Student: I have three readings for a pair of single-spin qubits in silicon quantum dots. They were made for this exercise and rounded as data are. From them I should find the exchange energy J and the two dephasing times, Ta and Tb, meaning T2* of spin a and of spin b.

1. With exchange on, flipping spin a shifts the precession frequency of spin b by f = 5.00 ± 0.05 MHz.
2. With exchange off, the coherence of spin b after τ = 5 µs of free precession is C = 0.78 ± 0.01 of its initial value.
3. Magnetic dephasing contributes r = 0.104 ± 0.005 % to the average infidelity of a square-pulse CZ gate. The other contributions have been removed.

The ± values are independent standard errors, and τ is taken as exact.

Lecturer: Start with the model. In the Ising limit we drop the flip-flop part of exchange and keep

H = (ħ/2)(ωa Za + ωb Zb) + (J/4) Za Zb,

where Za and Zb are Pauli operators with eigenvalues ±1. Each angular frequency also has an offset, δa or δb. The offsets are constant within a shot and vary between shots as independent Gaussians of zero mean, with the same widths whether exchange is on or off. J carries no noise.

Flipping spin a changes the level splitting of spin b from ħωb + J/2 to ħωb − J/2. Reading 1 therefore gives J directly:

J = hf = 2.07 × 10⁻⁸ eV.

Student: And the gate time? I wasn't given one.

Lecturer: J fixes it. Exchange acting for a time t produces exp[−i(Jt/4ħ) Za Zb]. With the known z rotations corrected, CZ follows when Jt/4ħ = π/4, because

CZ = exp(−iπ/4) exp[iπ(Za + Zb)/4] exp(−iπ Za Zb/4).

Hence t = πħ/J = 1/(2f) = 100 ns.

Student: But this gate entangles the spins. Shouldn't noise on a spread to b, so that I can't treat the two separately?

Lecturer: Every term in H and both noise terms are built from Za and Zb, so they all commute. The noise factors out of the gate as

E = exp[−i(φa Za + φb Zb)/2], with φa = δa t and φb = δb t.

Now average over input states. Let pk be the populations of the ideal output state in the Z basis, and exp(iθk) the diagonal entries of E. The fidelity for that state is |Σ pk exp(iθk)|². For uniformly distributed pure states of two qubits, ⟨pk²⟩ = 1/10 and ⟨pj pk⟩ = 1/20 for j ≠ k. This gives

F = (|Tr E|² + 4)/20 = [1 + 4 cos²(φa/2) cos²(φb/2)]/5.

Student: Where do the dephasing times enter?

Lecturer: Through the variance of the phases. The coherence of one spin is ⟨cos φ⟩ = exp(−⟨φ²⟩/2), and T2* is defined by setting this equal to exp[−(t/T2*)²]. So ⟨φ²⟩ = 2(t/T2*)². Write xa = (t/Ta)² and xb = (t/Tb)². Then ⟨cos²(φa/2)⟩ = [1 + exp(−xa)]/2, likewise for b, and

r = {4 − [1 + exp(−xa)][1 + exp(−xb)]}/5.

To first order in xa and xb,

r = (2/5)(xa + xb).

Student: I would have said 1/2, not 2/5. Each spin suffers a phase flip with probability ⟨sin²(φ/2)⟩, which is x/2 to first order.

Lecturer: Your sum, (xa + xb)/2, is the process infidelity 1 − ⟨|Tr E|²⟩/16. The formula for F shows that the average infidelity is 4/5 of it. Reading 3 is an average infidelity, so the coefficient is 2/5.

Student: Then r is one number for two unknowns. Can I repeat the gate at another J and get a second equation?

Lecturer: Not at this order. Since r = (2/5) t² (1/Ta² + 1/Tb²), a new t rescales the same sum. Reading 2 separates the spins:

Tb = τ/√(−ln C) = 10.0 µs.

For the gate this means xb = (t/Tb)² = 9.94 × 10⁻⁵. Reading 3 gives the sum S = xa + xb = 5r/2 = 0.00260. Subtract:

xa = S − xb = 0.00250, so Ta = t/√xa = 2.00 µs.

Student: You inverted a truncated series. How do I know that Ta hasn't moved?

Lecturer: Solve the full expression instead:

exp(−xa) = (4 − 5r)/[1 + exp(−xb)] − 1.

This lowers Ta by 0.065 %. We can compare that with the data error once we have it.

Student: For the error, can't I just take half the relative error of r, because Ta goes as 1/√r?

Lecturer: That would hold if xb were zero and t were exact. Differentiate ln Ta = ln t − (1/2) ln(S − xb), remembering that t = 1/(2f) also enters xb:

dTa/Ta = −(S/xa)[df/f + dr/(2r)] − (xb/xa) dTb/Tb.

For spin b,

dTb/Tb = dC/[2C(−ln C)].

The standard error of C thus gives Tb a relative error of 2.6 %. The contributions to the relative error of Ta are:

from f: 1.0 %
from r: 2.5 %
from C, through Tb: 0.10 %

The readings are independent, so these add in quadrature to 2.7 %. The shift from the truncated series is less than a tenth of that.

Student: Are the errors of Ta and Tb independent too?

Lecturer: No, they share reading 2. If C is read too high, Tb comes out too long, xb too small, xa too large and Ta too short. The correlation coefficient is −(xb/xa) times the relative error of Tb divided by that of Ta, which is −0.038.

Student: Suppose I had measured the coherence of spin a instead. The formula for r is symmetric, so the gate should give me Tb just as well.

Lecturer: The formula is symmetric, but the data are not. Exchange the labels in the error formula, and the factor in front of the bracket becomes S/xb = 26.2 instead of S/xa = 1.04. Even with Ta and t known perfectly, you would need xb = S − xa. The standard error of S is 5/2 times that of r, or 1.25 × 10⁻⁴, which is larger than xb itself. Lower r by one standard error and S − xa turns negative, so no real Tb fits.

The curve for varied Ta cuts steeply through both horizontal lines, which mark reading 3 plus and minus one standard error, while the curve for varied Tb flattens out between them and never reaches the lower one. Each curve shows the first-order r at t = 100 ns as one dephasing time varies and the other keeps its inferred value, Tb = 10.0 µs or Ta = 2.00 µs.

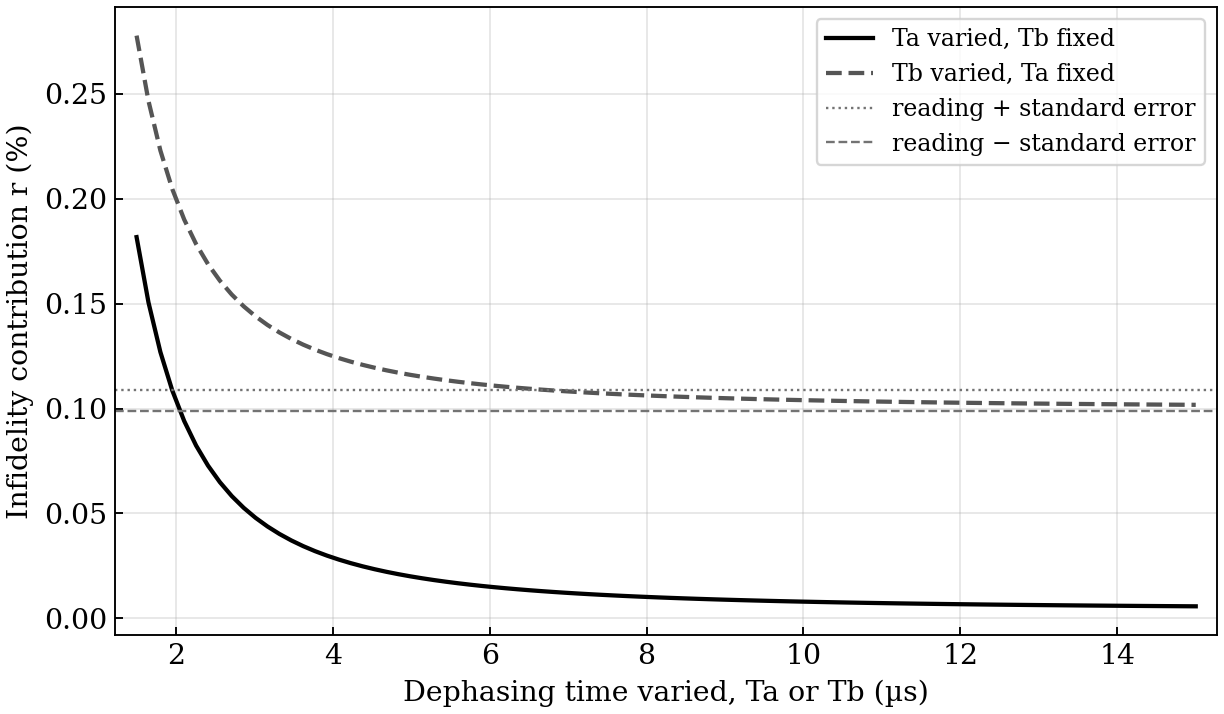

Student: So the gate error tells me about the spin that causes most of it, and the other spin needs its own measurement.

Lecturer: For these readings, yes. Spin a accounts for 96.2 % of the first-order dephasing error. The inferred parameters are:

J/h = 5.00 ± 0.05 MHz
Ta = 2.00 ± 0.05 µs
Tb = 10.0 ± 0.3 µs